Dear colleague,

In a classical fluid with pair forces, the surface tension that you measure is an integral over the pair potential and the pair density of the interface. I derive this formula from the free energy and then show that it equals the area under the anisotropy of the pressure tensor, although that tensor depends on a chosen contour. The first moment of the anisotropy keeps its dependence on the contour, and I obtain the amount in closed form. A step profile finally reduces the tension to a bulk integral, which I evaluate for a hard-core Yukawa fluid.

\paragraph{Premises and notation.}
Take $N$ identical classical particles in equilibrium at temperature $T$, with no external field. Their potential energy $U$ is the sum over pairs of a central potential $u(r)$. For now $u$ is differentiable; a hard core will be reached as a limit. The particles fill a periodic box of volume $V$ and cross-section $A$, and form a liquid slab normal to the $z$ axis, with vapour on both sides. The two interfaces are equivalent, and the slab and the box are so large that neither interface affects the other. Densities are averaged with the centre of the slab held fixed. I examine the interface that has liquid at $z\to-\infty$ and vapour at $z\to+\infty$.

For two particles write $\mathbf r=\mathbf r_2-\mathbf r_1$, with component $\mathbf r_\parallel$ in the plane of the interface and normal component $\zeta=z_2-z_1=r\mu$. The pair density $\rho_2$ is normalised so that the mean of a sum over distinct pairs is half the integral of the summand times $\rho_2$ over both positions. I assume invariance under translations and rotations in the plane. The density is then $\rho(z)$, and the pair density is $\rho_2(z_1,z_2,r)$, symmetric in $z_1$ and $z_2$. Far from the interface $\rho_2$ tends to $\rho_l^2g_l(r)$ or $\rho_v^2g_v(r)$, where $g_l$ and $g_v$ are the radial distribution functions of the isotropic bulk phases. I assume that these limits are approached, and that $u$ decays, fast enough for the moments below to converge and for differences from bulk values to be integrated in any order.

Since $\mu$ is uniformly distributed on $[-1,1]$, the averages over the directions of $\mathbf r$ that we need are
\begin{equation}
\overline{|\mu|}=\frac12,\qquad \overline{\mu^2}=\frac13,\qquad
\overline{|\mu|^3}=\frac14,\qquad \overline{\mu^4}=\frac15 .
\label{eq:ang}
\end{equation}

\paragraph{The tension from the free energy.}
The tension $\gamma$ is the reversible work per unit of new area. With two interfaces, the Helmholtz free energy $F$ therefore obeys $(\partial F/\partial A)_{N,V,T}=2\gamma$. Stretch both lateral sides of the box by $(1+\tau)^{1/2}$ and divide its height by $1+\tau$. The volume is unchanged and the cross-section becomes $A(1+\tau)$.

Apply the same map to the particle coordinates in the partition function. Its Jacobian is one, it restores the original limits of integration, and the momentum integrals are unaffected. All dependence on $\tau$ now sits in the pair distances,
\begin{equation}
r_\tau^2=(1+\tau)\,r_\parallel^2+\frac{\zeta^2}{(1+\tau)^2},\qquad
\left.\frac{dr_\tau}{d\tau}\right|_{0}
=\frac{r_\parallel^2-2\zeta^2}{2r}=\frac r2\,(1-3\mu^2).
\end{equation}
Differentiating $F$, which is $-k_BT$ times the logarithm of the partition function, gives the thermal average of $dU/d\tau$:
\begin{equation}
2\gamma A=\left.\frac{dF}{d\tau}\right|_0
=\Big\langle\sum_{i<j}\frac{r_{ij}}{2}\,u'(r_{ij})\,(1-3\mu_{ij}^2)\Big\rangle .
\end{equation}
The sum contains relative positions alone, so holding the centre of the slab fixed does not alter its average. Expressing the average through $\rho_2$ brings a factor $1/2$, and the integral over the lateral position of particle 1 brings a factor $A$. In either bulk phase the integral over $\mathbf r$ vanishes, because $\overline{1-3\mu^2}=0$. What remains is two equal contributions, one from each interface, and each of them is
\begin{equation}
\gamma=\frac14\int_{-\infty}^{\infty}dz_1\int d^3r\;r\,u'(r)
\left(1-\frac{3\zeta^2}{r^2}\right)\rho_2(z_1,z_1+\zeta,r).
\label{eq:KB}
\end{equation}
This is the Kirkwood--Buff formula. The integral over $\mathbf r$ is to be done first, so that the bulk phases drop out.

\paragraph{The pressure tensor and its contour.}
Particle 2 exerts the force $u'(r)\,\mathbf r/r$ on particle 1. The equilibrium balance of forces at a point $\mathbf R$ is the first Yvon--Born--Green equation,
\begin{equation}
k_BT\,\partial_\alpha\rho(\mathbf R)
=\int d^3r\,\frac{r_\alpha}{r}\,u'(r)\,\rho_2(\mathbf R,\mathbf R+\mathbf r).
\label{eq:YBG}
\end{equation}
Greek indices denote Cartesian components and are summed when repeated. I require of a pressure tensor $P_{\alpha\beta}$ that $\partial_\beta P_{\alpha\beta}=0$ express this balance, and that it reduce to the virial pressure in a bulk phase.

To build such a tensor, let the force between the particles be transmitted along a path $\mathbf r_1+\boldsymbol\ell(s;\mathbf r)$, with $0\le s\le1$. By a contour I mean a rule that assigns to each $\mathbf r$ a piecewise smooth path, independent of $\mathbf r_1$ and with a length bounded by a linear function of $r$, such that
\begin{equation}
\boldsymbol\ell(0;\mathbf r)=0,\qquad
\boldsymbol\ell(1;\mathbf r)=\mathbf r,\qquad
\boldsymbol\ell(s;-\mathbf r)=-\boldsymbol\ell(s;\mathbf r).
\label{eq:rule}
\end{equation}
The last condition says that the rule does not distinguish a direction from its opposite. The Irving--Kirkwood contour (IK) is the straight line $\boldsymbol\ell=s\mathbf r$. The Harasima contour (H) runs first along $\mathbf r_\parallel$, at the height of particle 1, and then along the normal to particle 2. Both satisfy \eqref{eq:rule}.

With a dot for $d/ds$, define
\begin{equation}
\begin{split}
P_{\alpha\beta}(\mathbf R)={}&k_BT\rho(\mathbf R)\,\delta_{\alpha\beta}
-\frac12\int d^3r_1\int d^3r\,\frac{r_\alpha}{r}\,u'(r)\,
\rho_2(\mathbf r_1,\mathbf r_1+\mathbf r)\\
&\times\int_0^1ds\,\dot\ell_\beta\,\delta(\mathbf R-\mathbf r_1-\boldsymbol\ell).
\end{split}
\label{eq:P}
\end{equation}
Each pair enters twice, once from each end, with weight $1/2$. When you take the divergence, the chain rule turns $\dot\ell_\beta\,\partial_\beta\delta$ into $-d\delta/ds$. The integral over $s$ then gives $\delta(\mathbf R-\mathbf r_1)-\delta(\mathbf R-\mathbf r_2)$, whatever the path. Exchanging the particle labels reverses $r_\alpha$ and shows that these two terms contribute equally. Hence $\partial_\beta P_{\alpha\beta}$ is the left side of \eqref{eq:YBG} minus its right side, and it vanishes in equilibrium for every contour.

\paragraph{Planar geometry.}
It is convenient to label a pair by the height $Z$ of its midpoint, and a point of the path by its height $b$ above that midpoint:
\begin{equation}
W(Z)=\rho_2\!\left(Z-\frac\zeta2,\,Z+\frac\zeta2,\,r\right),\qquad
b(s)=\ell_z(s)-\frac\zeta2 .
\end{equation}
I suppress the dependence of both on $\mathbf r$. Under $\mathbf r\to-\mathbf r$ the function $W$ is unchanged, by the symmetry of $\rho_2$, while $b$ changes sign, by \eqref{eq:rule}. The delta function in \eqref{eq:P} sets $\mathbf r_1=\mathbf R-\boldsymbol\ell$, which places the midpoint at $z-b$ when $\mathbf R$ is at height $z$. The normal pressure $p_N=P_{zz}$ and the tangential pressure $p_T=(P_{xx}+P_{yy})/2$ are thus
\begin{equation}
p_N(z)=k_BT\rho(z)-\frac12\int d^3r\,\frac{u'}{r}
\int_0^1ds\;\zeta\,\dot\ell_z\,W(z-b),
\label{eq:pN}
\end{equation}
\begin{equation}
p_T(z)=k_BT\rho(z)-\frac14\int d^3r\,\frac{u'}{r}
\int_0^1ds\;\mathbf r_\parallel\!\cdot\dot{\boldsymbol\ell}_\parallel\,W(z-b).
\label{eq:pT}
\end{equation}
In a bulk phase $W=\rho^2g$ is independent of height, and the integrals over $s$ give $\zeta^2W$ and $r_\parallel^2W$. By \eqref{eq:ang}, both components then equal the virial pressure $k_BT\rho-\frac16\rho^2\int d^3r\,r\,u'g$, as required.

In \eqref{eq:pN} we have $\dot\ell_z\,ds=db$, so the path integral is $\zeta\int_{-\zeta/2}^{\zeta/2}W(z-b)\,db$. It involves the end points alone, and $p_N$ is therefore the same for every contour. The vanishing divergence gives $dp_N/dz=0$, so in equilibrium $p_N$ is the common pressure of the two phases. In \eqref{eq:pT}, by contrast, it matters at which height the path makes its lateral displacement.

Subtracting the two components removes the kinetic term:
\begin{equation}
p_N-p_T=\int d^3r\,\frac{u'}{r}\int_0^1ds\,\kappa(s)\,W(z-b),\qquad
\kappa=\frac14\,\mathbf r_\parallel\!\cdot\dot{\boldsymbol\ell}_\parallel
-\frac12\,\zeta\,\dot\ell_z .
\label{eq:diff}
\end{equation}
The end points of the path fix the total weight,
\begin{equation}
\int_0^1\kappa\,ds=\frac{r_\parallel^2}{4}-\frac{\zeta^2}{2}
=\frac{r^2}{4}\,(1-3\mu^2).
\end{equation}
The weight $\kappa$ is even under $\mathbf r\to-\mathbf r$. Averaging the integrand of \eqref{eq:diff} over $\mathbf r$ and $-\mathbf r$ therefore replaces $W(z-b)$ by
\begin{equation}
S_b(z)=\frac12\,[\,W(z-b)+W(z+b)\,].
\end{equation}
Adding and subtracting $W(z)$ now separates a part that contains no contour,
\begin{equation}
f(z)=\frac14\int d^3r\;r\,u'\,(1-3\mu^2)\,W(z),
\label{eq:f}
\end{equation}
from the rest:
\begin{equation}
p_N-p_T=f(z)+\int d^3r\,\frac{u'}{r}\int_0^1ds\,\kappa\,[\,S_b(z)-W(z)\,].
\label{eq:split}
\end{equation}

\paragraph{Two integrals of the remainder.}
We need the area and the first moment of $S_b-W$. With $\theta$ the unit step function, write $W$ as a superposition of steps,
\begin{equation}
W(z)=W(\infty)-\int dZ\;W'(Z)\,\theta(Z-z).
\end{equation}
The total weight of these steps is
\begin{equation}
D(r)=-\int dZ\,W'(Z)=\rho_l^2g_l(r)-\rho_v^2g_v(r).
\end{equation}
The constant $W(\infty)$ does not contribute to $S_b-W$. For a single step $\theta(Z-z)$, the difference equals $-1/2$ between $Z-|b|$ and $Z$, equals $+1/2$ between $Z$ and $Z+|b|$, and vanishes elsewhere. Its area is zero and its first moment is $b^2/2$, wherever the step lies. Summing over the steps gives
\begin{equation}
\int dz\,(S_b-W)=0,\qquad
\int dz\;z\,(S_b-W)=\frac{b^2}{2}\,D(r).
\label{eq:lemma}
\end{equation}

\paragraph{The area is independent of the contour.}
By the first of these results, the last term of \eqref{eq:split} has no area, and the area under $p_N-p_T$ is $\int f\,dz$. The Kirkwood--Buff formula reduces to the same integral. Its pair density is $W(z_1+\zeta/2)$, which the average over $\mathbf r$ and $-\mathbf r$ turns into $S_{\zeta/2}(z_1)$, and \eqref{eq:lemma} lets us replace this by $W(z_1)$ under the integral over $z_1$. For every contour obeying \eqref{eq:rule}, therefore,
\begin{equation}
\gamma=\int_{-\infty}^{\infty}f(z)\,dz
=\int_{-\infty}^{\infty}[\,p_N(z)-p_T(z)\,]\,dz .
\label{eq:area}
\end{equation}
The mechanical and the thermodynamic definitions of the tension agree.

You can see the need for the symmetry condition in \eqref{eq:rule} by violating it. Let every path first rise by a fixed height $d$, then move laterally, and then run along the normal to particle 2. By \eqref{eq:pT}, this shifts the Harasima profile of $p_T-k_BT\rho$ upwards by $d$. That profile tends to $p_N-k_BT\rho_l$ in the liquid and to $p_N-k_BT\rho_v$ in the vapour, so the area under $p_N-p_T$ would change by $d\,k_BT(\rho_l-\rho_v)$.

\paragraph{The first moment depends on the contour.}
Define
\begin{equation}
M=\int_{-\infty}^{\infty}z\,(p_N-p_T)\,dz,\qquad z_s=\frac{M}{\gamma}.
\end{equation}
A membrane of tension $\gamma$ placed at $z_s$ exerts the same lateral force and the same moment as the distribution $p_N-p_T$; I call $z_s$ the mechanical surface of tension. The second result in \eqref{eq:lemma}, applied to \eqref{eq:split}, gives
\begin{equation}
M=\int z\,f(z)\,dz+\frac12\int d^3r\,\frac{u'}{r}\,D(r)\int_0^1ds\,\kappa\,b^2 .
\label{eq:M}
\end{equation}
The normal part of $\kappa$ contributes through $\int b^2\,db=\zeta^3/12$, which is common to all contours. For the lateral part, the straight line has $b=(s-\frac12)\zeta$, whereas the Harasima path has $b=-\zeta/2$ throughout its lateral leg. Hence
\begin{equation}
\int_0^1ds\;\mathbf r_\parallel\!\cdot\dot{\boldsymbol\ell}_\parallel\,b^2=
\begin{cases}
r_\parallel^2\zeta^2/12 & \text{(IK)},\\
r_\parallel^2\zeta^2/4 & \text{(H)}.
\end{cases}
\end{equation}
The difference is $r_\parallel^2\zeta^2/6$, and it enters \eqref{eq:M} with the factor $\frac12\cdot\frac14$. From \eqref{eq:ang}, the directional average of $r_\parallel^2\zeta^2=r^4\mu^2(1-\mu^2)$ is $2r^4/15$. With $4\pi r^2\,dr$ for the volume element we obtain
\begin{equation}
\begin{split}
M_{\rm H}-M_{\rm IK}&=\frac1{48}\int d^3r\,\frac{u'}{r}\,D(r)\,r_\parallel^2\zeta^2\\
&=\frac{\pi}{90}\int_0^\infty dr\;r^5u'(r)\,[\,\rho_l^2g_l(r)-\rho_v^2g_v(r)\,].
\end{split}
\label{eq:dM}
\end{equation}
This difference is fixed by the two bulk phases, whatever the structure of the interface. It does not depend on the origin of $z$, because the two profiles have equal areas. The choice of contour changes neither the particle distributions nor the free energy. Whenever the integral in \eqref{eq:dM} is nonzero, a value of $z_s$ is therefore defined only together with its contour.

\paragraph{Fowler's limit.}
Now adopt a model for the pair density. The vapour is empty, the liquid ends sharply at $z=0$, and it keeps its bulk correlations $g=g_l$ up to that plane:
\begin{equation}
\rho_2=\rho_l^2\,g(r)\,\theta(-z_1)\,\theta(-z_2),\qquad
W(z)=\rho_l^2\,g(r)\,\theta\!\left(-z-\frac{|\zeta|}{2}\right).
\label{eq:step}
\end{equation}
The second form says that the upper particle of the pair lies below the plane. I do not require this model to satisfy \eqref{eq:YBG}, so its $p_N$ need not be constant. The steps from \eqref{eq:diff} to \eqref{eq:area} and \eqref{eq:dM} used the symmetry and the bulk limits of $\rho_2$ without the force balance, and they remain valid.

In \eqref{eq:f} we may subtract $\rho_l^2g\,\theta(-z)$ from $W$, since a term independent of direction integrates to zero. The remainder equals $-\rho_l^2g$ for $-|\zeta|/2<z<0$ and vanishes elsewhere, so its area is $-\rho_l^2g\,r|\mu|/2$. Equation \eqref{eq:area} becomes
\begin{equation}
\gamma_F=-\frac{\rho_l^2}{8}\;4\pi\;\overline{|\mu|(1-3\mu^2)}
\int_0^\infty r^4u'g\,dr .
\end{equation}
By \eqref{eq:ang} the directional average is $\frac12-\frac34=-\frac14$. This gives Fowler's formula,
\begin{equation}
\gamma_F=\frac\pi8\,\rho_l^2\,I_4,\qquad
I_m=\int_0^\infty r^m\,u'(r)\,g(r)\,dr .
\label{eq:Fowler}
\end{equation}
Dividing \eqref{eq:dM}, with $\rho_v=0$, by this tension gives the separation of the two surfaces of tension,
\begin{equation}
z_s^{\rm H}-z_s^{\rm IK}=\frac{4}{45}\,\frac{I_5}{I_4}.
\label{eq:dz}
\end{equation}

Where below the surface does each contour place the tension? The figure shows $p_N-p_T$ from \eqref{eq:diff} for the step profile \eqref{eq:step}, with $u'g$ concentrated at a single pair distance $r_0$, so that $I_5/I_4=r_0$ and the anisotropy vanishes outside $-r_0<z<0$. Both curves enclose the same area $\gamma_F$, but the Irving--Kirkwood profile peaks inside the liquid and the Harasima profile at its edge, which puts $z_s^{\rm H}$ closer to the vapour by $4r_0/45$.

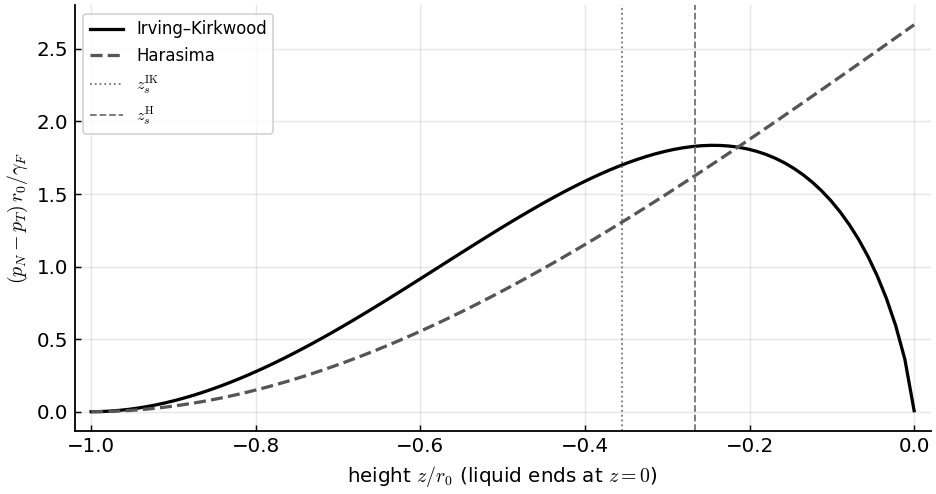

\paragraph{The hard-core Yukawa fluid.}
From here on $x=r/\sigma$ is the distance in units of the core diameter $\sigma$, and $g$ is written as a function of $x$. The potential, with well depth $\varepsilon$ and inverse range $\lambda$, is
\begin{equation}
u=\infty\quad(x<1),\qquad
u=-\varepsilon\,\frac{e^{-\lambda(x-1)}}{x}\quad(x>1).
\end{equation}
I treat the core as the limit of a steep smooth repulsion and assume that the cavity function $g\,e^{u/k_BT}$ stays continuous in this limit. The product $u'g$ is $-k_BT$ times the cavity function times the derivative of $e^{-u/k_BT}$. The Boltzmann factor jumps at the core from zero to its value at contact, so the core contributes $-k_BT\,g(1^+)\,\delta(r-\sigma)$ to $u'g$.

Outside the core, $du/dx=\varepsilon e^{-\lambda(x-1)}(x^{-2}+\lambda x^{-1})$. Introduce
\begin{equation}
K=\frac{\varepsilon}{k_BT},\qquad
G(t)=\int_1^\infty x\,g(x)\,e^{-tx}\,dx .
\end{equation}
Each further power of $x$ under this integral is produced by $-d/dt$, so that
\begin{equation}
\begin{split}
\frac{I_4}{\varepsilon\sigma^4}&=e^{\lambda}\,[\,-G'(\lambda)+\lambda G''(\lambda)\,]-\frac{g(1^+)}{K},\\
\frac{I_5}{\varepsilon\sigma^5}&=e^{\lambda}\,[\,G''(\lambda)-\lambda G'''(\lambda)\,]-\frac{g(1^+)}{K}.
\end{split}
\label{eq:I45}
\end{equation}

\paragraph{The mean spherical pair structure.}
For $g$ in \eqref{eq:I45} I use the mean spherical approximation. It closes the Ornstein--Zernike equation with $g=0$ for $x<1$ and with the direct correlation function $c=Ke^{-\lambda(x-1)}/x$ for $x>1$. For a homogeneous fluid with exponentially decaying correlations and a finite, positive structure factor, Baxter's factorisation turns the Ornstein--Zernike equation into two equations for a continuous, decaying function $Q$. With $h=g-1$, $n=2\pi\rho_l\sigma^3$ and $x>0$, they read
\begin{equation}
x\,c(x)=-Q'(x)+n\int_0^\infty Q'(x+y)\,Q(y)\,dy,
\label{eq:Bc}
\end{equation}
\begin{equation}
x\,h(x)=-Q'(x)+n\int_0^\infty (x-y)\,h(|x-y|)\,Q(y)\,dy.
\label{eq:Bh}
\end{equation}
For $x>1$ put $Q=Be^{-\lambda(x-1)}$. Both sides of \eqref{eq:Bc} are then proportional to the same exponential, and they agree if
\begin{equation}
K=\lambda B\,\Psi(\lambda),\qquad
\Psi(t)=1-n\int_0^\infty Q(y)\,e^{-ty}\,dy .
\label{eq:c1}
\end{equation}
In \eqref{eq:Bh} insert $h=g-1$ and define
\begin{equation}
a_1=1-n\int_0^\infty Q\,dy,\qquad a_2=n\int_0^\infty y\,Q\,dy .
\label{eq:c2}
\end{equation}
For $y>x$ the factor $g(y-x)$ vanishes unless $y>x+1$, where $Q$ is the pure exponential. That part of the integral is thus proportional to $G(\lambda)$, and we find
\begin{equation}
\begin{split}
x\,g(x)&-n\int_0^x(x-y)\,g(x-y)\,Q(y)\,dy\\
&=a_1x+a_2-nB\,G(\lambda)\,e^{-\lambda(x-1)}-Q'(x).
\end{split}
\label{eq:g}
\end{equation}
Inside the core the left side is zero. Integrating $Q'$, with $Q$ continuous at $x=1$, gives for $0<x<1$
\begin{equation}
Q=\frac{a_1}{2}(x^2-1)+a_2(x-1)+C\,[\,e^{-\lambda(x-1)}-1\,]+Be^{-\lambda(x-1)},
\end{equation}
where $C$ is defined by
\begin{equation}
\lambda\,(B+C)=nB\,G(\lambda).
\label{eq:c3}
\end{equation}
Outside the core the right side of \eqref{eq:g} is $a_1x+a_2-\lambda Ce^{-\lambda(x-1)}$. At contact the convolution on the left vanishes, and under a Laplace transformation it becomes a product. Therefore
\begin{equation}
g(1^+)=a_1+a_2-\lambda C,\qquad
G(t)=\frac{e^{-t}}{\Psi(t)}
\left[a_1\frac{1+t}{t^2}+\frac{a_2}{t}-\frac{\lambda C}{t+\lambda}\right].
\label{eq:G}
\end{equation}
Equations \eqref{eq:c1}, \eqref{eq:c2} and \eqref{eq:c3} are four conditions on $a_1$, $a_2$, $B$ and $C$, and all their integrals are elementary. At fixed $B$ the first three are linear in $a_1$, $a_2$ and $C$. Eliminating these leaves \eqref{eq:c3} as one equation for $B$. I select the solution that joins the hard-sphere one, $B=C=0$, as $K\to0$.

\paragraph{Numbers for a model liquid.}
Take the assumed model parameters $\sigma=0.4$~nm, $\varepsilon/k_B=250$~K and $\lambda=1.8$, at $T=200$~K. The liquid density, $\rho_l\sigma^3=0.8$, is also assumed rather than derived from a coexistence condition. Then $K=1.25$ and $n=5.027$, and the four conditions give
\begin{equation}
B=0.2490,\qquad C=-0.1205,\qquad a_1=3.625,\qquad a_2=-0.134.
\end{equation}
Equation \eqref{eq:G} yields the contact value $g(1^+)=3.71$. In \eqref{eq:I45}, with the attractive term written first and the core term second,
\begin{equation}
\frac{I_4}{\varepsilon\sigma^4}=7.779-2.967=4.81,\qquad
\frac{I_5}{\varepsilon\sigma^5}=17.105-2.967=14.14.
\end{equation}
The attraction outweighs the core in both integrals. Fowler's formula \eqref{eq:Fowler} gives
\begin{equation}
\gamma_F=1.21\;\frac{\varepsilon}{\sigma^2}=26.1\ \mathrm{mN/m}
\end{equation}
for either contour. The first moments differ by $M_{\rm H}-M_{\rm IK}=0.316\,\varepsilon/\sigma$, and \eqref{eq:dz} gives
\begin{equation}
z_s^{\rm H}-z_s^{\rm IK}=0.261\,\sigma=0.104\ \mathrm{nm}.
\end{equation}
If you change from the Irving--Kirkwood contour to Harasima's for this step-profile liquid, its tension stays at 26.1~mN/m while its mechanical surface of tension moves by 0.104~nm towards the vapour.